LEVIN AND WENIGER TRANSFORMATIONS FROM REMAINDER MODELS
Margin comments, with an oligomer extrapolation for polyacetylene

Conventions. The index n runs over the integers from 0 upward, b > 0, and x stands for n + b. D is the forward difference in n: D f(n) = f(n+1) − f(n), and D^k is its k-fold application, with k ≥ 1. The Pochhammer symbol is (x)_m = x(x+1)…(x+m−1), with (x)_0 = 1. The numbers s_n are known, s is sought, and the remainder estimates w_n are known and nonzero. The coefficients c_j are unknown and do not depend on n.

The two statements under comment are these.

Levin. If, at the k+1 indices n, n+1, …, n+k,

  s_n − s = w_n Σ_{j=0}^{k−1} c_j / (n+b)^j,   (1)

then

  s = D^k[(n+b)^(k−1) s_n/w_n] / D^k[(n+b)^(k−1)/w_n].   (2)

Weniger. If, at the same indices,

  s_n − s = w_n Σ_{j=0}^{k−1} c_j / (n+b)_j,   (3)

then

  s = D^k[(n+b)_(k−1) s_n/w_n] / D^k[(n+b)_(k−1)/w_n].   (4)

Both statements require that the denominator be nonzero.

Comment 1. Why D^k removes a polynomial

For an integer m ≥ 1 the binomial theorem gives

  D x^m = (x+1)^m − x^m = m x^(m−1) + lower powers,

and D of a constant is 0. Each application of D therefore lowers the degree of a polynomial by one. After k applications nothing is left of a polynomial of degree k−1 or less, and x^k becomes k(k−1)…1 = k!. Hence

  D^k[polynomial of degree ≤ k−1] = 0,  D^k[x^k + lower powers] = k!.   (5)

Let T be the shift, T f(n) = f(n+1). Then D = T − 1, and since T commutes with 1,

  D^k f(n) = Σ_{i=0}^{k} (−1)^(k−i) C(k,i) f(n+i),   (6)

where C(k,i) is the binomial coefficient. Equation (6) shows that k+1 consecutive values enter, which matches the k+1 unknowns s, c_0, …, c_(k−1).

Comment 2. Why the power is k−1: the derivation of (2)

Divide (1) by w_n and multiply by x^(k−1):

  x^(k−1) (s_n − s)/w_n = Σ_{j=0}^{k−1} c_j x^(k−1−j).

The exponents on the right run from k−1 down to 0, so the right side is a polynomial of degree at most k−1. A smaller prefactor would leave a negative power in the last term. Apply D^k and use (5):

  D^k[x^(k−1) s_n/w_n] − s D^k[x^(k−1)/w_n] = 0.

The constant s could be taken outside because D^k is linear. Division by the second difference gives (2). The coefficients c_j have dropped out without being computed.

Comment 3. Why Pochhammer symbols work as well: the derivation of (4)

For j ≤ k−1 the first j factors of (x)_(k−1) are those of (x)_j. They cancel in the ratio:

  (x)_(k−1)/(x)_j = (x+j)(x+j+1)…(x+k−2) = (x+j)_(k−1−j).

This is a polynomial in x of degree k−1−j. Divide (3) by w_n and multiply by (x)_(k−1):

  (x)_(k−1) (s_n − s)/w_n = Σ_{j=0}^{k−1} c_j (x+j)_(k−1−j).

The right side again has degree at most k−1. Applying D^k and solving for s gives (4).

The premise is a factorial series that stops after k terms. If the series continues, (4) returns an approximation whose error is found in Comment 6.

Comment 4. When the two models differ

For k = 1 and k = 2 the factors x^(k−1) and (x)_(k−1) coincide, so the two transformations are the same. For k = 3 the Weniger model contains

  1/(x(x+1)) = 1/x² − 1/x³ + 1/x⁴ − …  (x > 1),

which is an infinite series in inverse powers. A remainder that (4) removes completely at k = 3 is therefore in general not removed by (2) at k = 3, and the reverse holds too.

Comment 5. What a vanishing denominator means

Write p(n) for x^(k−1) in Levin's case and for (x)_(k−1) in Weniger's. Suppose D^k[p/w] = 0 at the chosen n. Let Q be the polynomial of degree at most k through the k+1 values of p/w at n, …, n+k. By (5), D^k Q is k! times the coefficient of the k-th power, so this coefficient is zero and Q has degree at most k−1.

The polynomials x^(k−1−j) have the degrees k−1, …, 0 and form a basis of all polynomials of degree at most k−1. The same is true of (x+j)_(k−1−j). Expanding Q in the appropriate basis and dividing by p/w gives, at the k+1 indices,

  1 = w_n Σ_{j=0}^{k−1} d_j/x^j  or  1 = w_n Σ_{j=0}^{k−1} d_j/(x)_j.

A constant is then itself a model remainder. Any shift of s can be absorbed by the c_j, and the data do not determine s. If the denominator is nonzero, (2) or (4) fixes s uniquely.

A sufficient condition follows from (6). If w_n alternates in sign, the factor (−1)^(k−i) and the sign of 1/w_(n+i) combine to one common sign. Since p > 0, all terms of the denominator then add up, and it cannot vanish.

Comment 6. What remains when the model is incomplete

Let the true remainder be s_n − s = w_n (M_n + ρ_n), where M_n is the sum in (1) or (3) and ρ_n is whatever the model misses. The product p M_n is a polynomial of degree at most k−1, so

  (transformed value) − s = D^k[p ρ_n] / D^k[p/w_n].   (7)

Exactness for ρ_n = 0 carries no statement about k → ∞. Convergence for an infinite series has to be shown from (7), with information on ρ_n.

Errors in the data follow the same route. If each s_n is off by at most ε while w_n is kept, (6) bounds the change of the result by Λε, with

  Λ = Σ_{i=0}^{k} C(k,i) |p(n+i)/w_(n+i)| / |D^k[p/w_n]|.   (8)

For alternating w_n the terms of the denominator all have one sign, so Λ = 1. For w_n of constant sign they partly cancel, and Λ > 1.

Comment 7. Where w_n comes from

Multiplying all w_n by one constant changes numerator and denominator of (2) and (4) by the same factor. The amplitude of the remainder is thus not needed, and its dependence on n suffices.

If this dependence is unknown, the data can supply it. Let s_n − s = w_n z_n, where z_n has an expansion in inverse powers of x with leading term c_0 ≠ 0, and let w_(n+1)/w_n have such an expansion with leading term r. Then

  D s_n = w_n [ (w_(n+1)/w_n) z_(n+1) − z_n ].

The bracket again has an expansion in inverse powers of x, and its leading term is c_0 (r − 1). For r ≠ 1 one may divide by it, so that s_n − s equals D s_n times a new series of the same kind. The choice w_n = D s_n is then consistent with Levin's model.

For w_n = x^(−α) with α > 0 one has r = 1, and the bracket starts with −α c_0/x. The missing power is restored by the choice w_n = x D s_n.

With k = 1 and w_n = D s_n, equation (2) reads

  s ≈ [s_(n+1)/D s_(n+1) − s_n/D s_n] / [1/D s_(n+1) − 1/D s_n].

Multiply numerator and denominator by D s_n · D s_(n+1) and insert s_(n+1) = s_n + D s_n. The numerator becomes s_n (D s_n − D s_(n+1)) + (D s_n)², the denominator D s_n − D s_(n+1) = −D² s_n, and hence

  s ≈ s_n − (D s_n)²/D² s_n.

This is Aitken's formula, the first member of the family.

Comment 8. A polyacetylene model with a known limit

The oligomer H(C₂H₂)_N H is represented by its π electrons alone: 2N sites in a row, one orbital per site with energy zero, transfer −t between neighbours with the same t > 0 for every bond, no interaction between electrons, and 2N electrons. One cell holds two sites. The results below belong to this model.

The amplitudes sin(mφ) on the sites m = 1, …, 2N satisfy

  −t [sin((m−1)φ) + sin((m+1)φ)] = −2t cos φ sin(mφ).

They vanish at m = 0, and they vanish at m = 2N+1 if φ = jθ with θ = π/(2N+1) and j = 1, …, 2N. The orbital energies are therefore −2t cos(jθ). The N lowest have j = 1, …, N, and each takes two electrons:

  E_N = −4t Σ_{j=1}^{N} cos(jθ).

To sum, use 2 sin(θ/2) cos(jθ) = sin((j+1/2)θ) − sin((j−1/2)θ). The sum telescopes to sin((N+1/2)θ) − sin(θ/2), and (N+1/2)θ = π/2. Thus

  E_N = 2t − 2t / sin(π/(4N+2)).   (9)

The sequence to be extrapolated is the energy per cell, s_N = E_N/N. From (9), with sin y / y → 1 for y → 0, its limit is

  e = −8t/π.   (10)

Comment 9. Reading w and b off the model

Put x = N + 1/2, so that π/(4N+2) = π/(4x) = y. The partial-fraction expansion of the cosecant,

  1/sin y = 1/y + 2y Σ_{r≥1} (−1)^(r+1)/(r²π² − y²),

gives for 0 < y < π, after expansion of each term in y²,

  1/sin y = 1/y + Σ_{m≥1} 2η(2m) y^(2m−1)/π^(2m),  η(q) = Σ_{r≥1} (−1)^(r+1)/r^q.

Insert this into (9). The first term gives −8tx/π = −8tN/π − 4t/π, so

  s_N − e = (1/N) [c_0 + c_1/x + c_3/x³ + c_5/x⁵ + …],   (11)

  c_0 = 2t − 4t/π,  c_(2m−1) = −16t η(2m)/(π 4^(2m)).

In particular c_1 = −πt/12. The even coefficients beyond c_0 vanish. Equation (11) is Levin's model with w_N = 1/N and b = 1/2, continued to infinitely many terms.

With this w_N, p/w_N = pN is a polynomial of degree k with leading coefficient 1. By (5) the denominator is k!, and since s_N/w_N = E_N,

  L_k = D^k[(N+1/2)^(k−1) E_N]/k!,  W_k = D^k[(N+1/2)_(k−1) E_N]/k!.   (12)

For k = 1 both reduce to E_(N+1) − E_N, the energy gained by adding one cell.

Comment 10. The sign of the error, and a bracket for the limit

The η(2m) are alternating sums with decreasing terms and a positive first term, so they are positive. All odd c_j are therefore negative. By (7) the error of L_k is

  L_k − e = Σ_{odd j ≥ k} c_j D^k[x^(k−1−j)]/k!.   (13)

Terms with j < k are absent because they yield polynomials of degree at most k−1. The remaining exponents are negative. For such a power f, D^k f is the k-th derivative of f integrated over k unit intervals,

  D^k f(x) = ∫₀¹…∫₀¹ f^(k)(x + u_1 + … + u_k) du_1…du_k,

and this derivative has the sign (−1)^k. With c_j < 0, the error of L_k is positive for odd k and negative for even k. Two successive orders enclose the limit.

For k ≥ 3 the Weniger factor is (x)_(k−1) = x^(k−1) plus lower positive powers of x with positive coefficients. Its leading power reproduces (13). Each lower power adds terms c_j D^k[negative power], which have the same sign, and polynomials, which vanish. In this model W_k therefore errs in the same direction as L_k and by more. 

Comment 11. Numerical illustration: five oligomers

Take an assumed transfer integral t = 2.5 eV. Equation (9) gives the energies per cell:

  N    E_N/N (eV)
  1    -5.00000000
  2    -5.59016994
  3    -5.82326535
  4    -5.94846310
  5    -6.02667418

The limit (10) is e = -6.36619772 eV, so the longest oligomer still lies 340 meV above it.

Now use (12) with N = 1 as the starting index. Order k needs the oligomers 1 to k+1. For k = 4, equation (6) gives

  L_4 = [ (3/2)³E_1 − 4(5/2)³E_2 + 6(7/2)³E_3 − 4(9/2)³E_4 + (11/2)³E_5 ] / 24.

The deviations from the limit are:

  k    L_k − e (meV)    W_k − e (meV)
  1    186    186
  2    −5.10    −5.10
  3    0.884    2.21
  4    −0.0176    −1.05

The signs alternate as derived, and from k = 3 on the Weniger values lie farther out. The two highest Levin orders enclose the limit:

  -6.366215 eV < e < -6.365313 eV.

The distance of L_4 from the limit is smaller than that of E_5/5 by a factor of 1.9 × 10⁴.

The price is set by (8). For L_4 with these five oligomers Λ = 133. Rounding the tabulated energies per cell to eight decimals introduces errors of at most 5 × 10⁻⁹ eV, which can shift L_4 by at most 6.6 × 10⁻⁴ meV. This is less than its distance from the limit, so the table carries enough digits to reproduce the gain.

The extrapolation (12), started at N = 1 with t = 2.5 eV, is compared in the figure with the energies per cell themselves: the absolute distance from e is plotted against the longest oligomer used, and the line continues (9) between the integers. Each further oligomer reduces the distance of L_k by a much larger factor than that of E_N/N. The Weniger values, shown only for k = 3 and k = 4 because they coincide with Levin's before, stay farther from the limit than L_k but much closer than E_N/N.

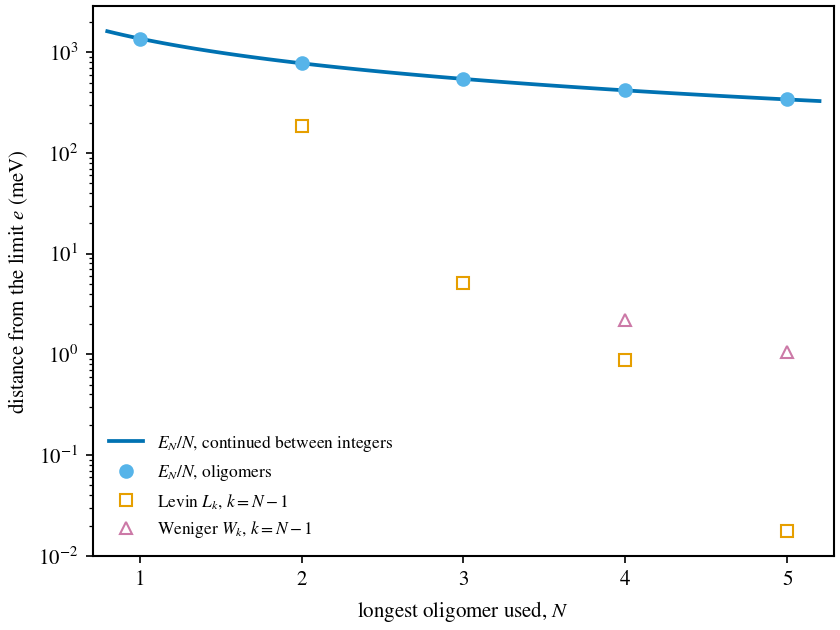

With w_N = 1/N and b = 1/2, the energies per cell of five oligomers thus yield the estimate L_4 = -6.366215 eV, which lies 0.0176 meV below the model's infinite-chain value e.